\section*{Question}

A PECVD silicon nitride film on a wafer of radius $R$ has the bowl-shaped thickness profile
\begin{equation}
t(r)=t_0\left[1+a\left(\frac{r}{R}\right)^2\right],\qquad 0\le r\le R,\quad a>0,
\label{eq:profile}
\end{equation}
where $t_0$ is the centre thickness. A diameter scan has $N\ge 2$ equally spaced, equally weighted sites, with its end sites at $r=\rho R$ and $0<\rho\le 1$. The bias $B$ is the scan mean minus the area mean over the whole wafer. Find how $B$ and the measured spread scale, derive their limits and crossovers, and evaluate them for
\begin{itemize}
\item $t_0=$ 100 nm, $a=$ 4\%, $R=$ 150 mm;
\item edge exclusion $e=$ 3 mm, so that $\rho=1-e/R$, and $N=$ 49 sites;
\item independent site errors of zero mean and standard deviation $\sigma=$ 2 nm, an assumed model value.
\end{itemize}

\section*{Solution}

\subsection*{(a) Dimensional analysis}

The lengths $B$, $t_0$, $R$ and $\rho R$ form the ratios $B/t_0$, $\rho$ and $t_0/R$; $a$ and $N$ are pure numbers. The profile contains $R$ through $r/R$ alone, so $t_0/R$ drops out. Both means are linear in $t$, and the constant part of the profile cancels in their difference. Hence
\begin{equation}
B=a\,t_0\,b(\rho,N).
\label{eq:scaling}
\end{equation}
At fixed $\rho$ the bias is independent of wafer size. At fixed exclusion width $e$ it depends on $R$ through $e/R$.

\subsection*{(b) The bias function}

With $u=r/R$, the area weight is $2u\,du$, so
\begin{equation}
\langle u^2\rangle_A=\int_0^1 2u^3\,du=\frac12,\qquad
\langle t\rangle_A=t_0\left(1+\frac a2\right).
\end{equation}
The sites lie at $x_j=\rho(2j-N-1)/(N-1)$, $j=1,\dots,N$, in units of $R$. Since $\sum_j(2j-N-1)^2=N(N^2-1)/3$, the scan average of $x^2$ is $\rho^2(N+1)/[3(N-1)]$. Subtracting $1/2$ and separating the terms gives
\begin{equation}
b=-\frac16-\frac{1-\rho^2}{3}+\frac{2\rho^2}{3(N-1)}.
\label{eq:b}
\end{equation}
The three terms come from the missing area weight, the edge exclusion and the finite number of sites. For $\rho=1$ and $N\to\infty$ the scan mean is $t_0(1+a/3)$ and
\begin{equation}
B=-\frac{a\,t_0}{6}.
\end{equation}

\subsection*{(c) Limits in scan length and site number}

\textbf{Scan length, $N\to\infty$.} A short scan has $b=-1/2+\rho^2/3$: it reads the centre thickness, with a quadratic correction. For a nearly full scan, put $\rho=1-\varepsilon$ with $\varepsilon=e/R$:
\begin{equation}
b=-\frac16-\frac{2\varepsilon}{3}+\frac{\varepsilon^2}{3}.
\end{equation}
The exclusion term equals the area-weight term at $\rho^2=1/2$. Below this $\rho$, exclusion is the larger cause of bias.

\textbf{Site number.} For large $N$ the leading correction to $b$ is $+2\rho^2/(3N)$. The smallest scan, $N=2$, has $b=\rho^2-1/2$. To find the change of sign, define
\begin{equation}
\kappa=\frac12-\frac{\rho^2}{3},\qquad
N_0=1+\frac{2\rho^2}{3\kappa}=\frac{3+2\rho^2}{3-2\rho^2}.
\end{equation}
Equation \eqref{eq:b} then becomes
\begin{equation}
b=-\kappa\,\frac{N-N_0}{N-1}.
\label{eq:factored}
\end{equation}
For $\rho=1$, $N_0=5$: five sites give zero bias, fewer give a positive bias and more give a negative one. For $\rho^2<1/2$, $N_0<2$, so the bias is negative for every permitted $N$.

\subsection*{(d) Limits in bow}

By \eqref{eq:scaling}, $B$ is linear in $a$ at fixed $t_0$. The bias relative to the area mean is not:
\begin{equation}
\frac{B}{\langle t\rangle_A}=\frac{ab}{1+a/2}=
\begin{cases}
ab-\frac12a^2b+\dots, & a\ll 2,\\[2pt]
2b-4b/a+\dots, & a\gg 2.
\end{cases}
\end{equation}
The leading terms $ab$ and $2b$ meet at $a=2$. For a dense full-diameter scan the relative bias saturates at $-1/3$.

\subsection*{(e) Spread}

Spreads here are population standard deviations (divisor $N$ for the scan) of the profile without site errors. Over the area, $\langle u^4\rangle_A=1/3$, so the variance of $u^2$ is $1/3-1/4=1/12$ and
\begin{equation}
S_A=\frac{a\,t_0}{\sqrt{12}}.
\end{equation}
For the scan, $\sum_j(2j-N-1)^4=N(N^2-1)(3N^2-7)/15$. Subtracting the squared mean of $x^2$ from the mean of $x^4$ gives
\begin{equation}
S_D=\frac{2\rho^2a\,t_0}{\sqrt{45}}\sqrt{\frac{(N+1)(N^2-4)}{(N-1)^3}}.
\label{eq:sd}
\end{equation}
At $N=2$ the spread vanishes, because both sites have the same radius. For large $N$ the radicand is $1+4/N+\dots$, so the root is $1+2/N+\dots$. In the limit $N\to\infty$,
\begin{equation}
\frac{S_D}{S_A}=\frac{4\rho^2}{\sqrt{15}}.
\end{equation}
A dense scan therefore overstates the spread for $\rho^2>\sqrt{15}/4$ and understates it below that value.

\subsection*{(f) Bias against random error}

The site errors give the scan mean a standard error $\sigma/\sqrt N$, and the mean squared error is $B^2+\sigma^2/N$. For $N>N_0$, equation \eqref{eq:factored} makes the two contributions equal when
\begin{equation}
\frac{\sqrt N\,(N-N_0)}{N-1}=\lambda,\qquad \lambda=\frac{\sigma}{\kappa\,a\,t_0}.
\label{eq:cross}
\end{equation}
The left side is the product of $\sqrt N$ and $1-(N_0-1)/(N-1)$, both increasing, so there is one root $N_c$. Random error dominates for $N_0<N<N_c$ and bias for $N>N_c$. Treating $N$ as continuous, expansion about $N_0$ and for large $N$ gives
\begin{equation}
N_c=
\begin{cases}
N_0+(N_0-1)\lambda/\sqrt{N_0}+\dots, & \lambda\ll\sqrt{N_0},\\[2pt]
\lambda^2+2(N_0-1)+\dots, & \lambda\gg\sqrt{N_0}.
\end{cases}
\end{equation}
The leading terms $N_0$ and $\lambda^2$ meet at $\lambda=\sqrt{N_0}$. At fixed $N>N_0$ the same balance defines a crossover bow,
\begin{equation}
a_c=\frac{\sigma(N-1)}{\kappa\,t_0\sqrt N\,(N-N_0)},
\end{equation}
above which bias dominates.

\subsection*{(g) Numbers for the nitride film}

\begin{center}
\begin{tabular}{ll}
Quantity & Value\\ \hline
Area mean $\langle t\rangle_A$ & 102.00 nm\\
Bias for $\rho=1$, $N\to\infty$ & −0.667 nm\\
Exclusion contribution & −0.0528 nm\\
Finite-$N$ contribution & 0.0534 nm\\
Bias $B$ of the stated scan & −0.666 nm\\
Relative bias $B/\langle t\rangle_A$ & −0.653\%\\
Area spread $S_A$ & 1.15 nm\\
Scan spread $S_D$ & 1.19 nm\\
Standard error $\sigma/\sqrt N$ & 0.286 nm\\
\end{tabular}
\end{center}

The exclusion and finite-$N$ contributions have opposite signs, and their sum is less than one tenth of either in magnitude. The stated scan thus has nearly the bias of a dense full-diameter scan.

The dense-scan spread would equal the area spread at an exclusion of 2.40 mm. The stated exclusion is wider, so a dense scan would understate the spread. The finite-$N$ factor in \eqref{eq:sd} reverses this, and the stated scan overstates it.

For the random error, $\lambda=$ 2.78 lies above $\sqrt{N_0}=$ 2.14. Equation \eqref{eq:cross} gives $N_c=$ 14.4, while the two-term large-$\lambda$ form gives 14.8. The scan has more sites than $N_c$, and the bow exceeds $a_c=$ 1.72\%. Bias therefore dominates the model's error. Adding sites at fixed $\rho$ lowers the standard error but drives the bias towards $-\kappa a t_0=$ −0.719 nm, not towards zero.

The bias magnitude $|B|$ rises with $N$ and crosses the falling standard error $\sigma/\sqrt N$ at $N_c$. Both are plotted, together with the root-mean-square error $\sqrt{B^2+\sigma^2/N}$, against $N$ treated as continuous, at fixed $t_0=$ 100 nm, $a=$ 4\%, $\rho=$ 0.980 and $\sigma=$ 2 nm. Beyond the crossing the root-mean-square error flattens towards $\kappa a t_0$, so further sites bring little gain.

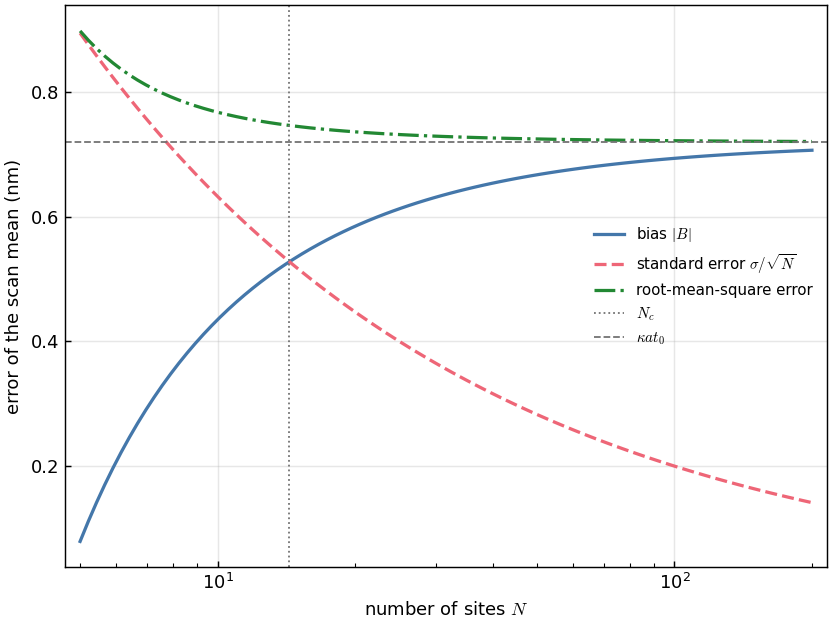

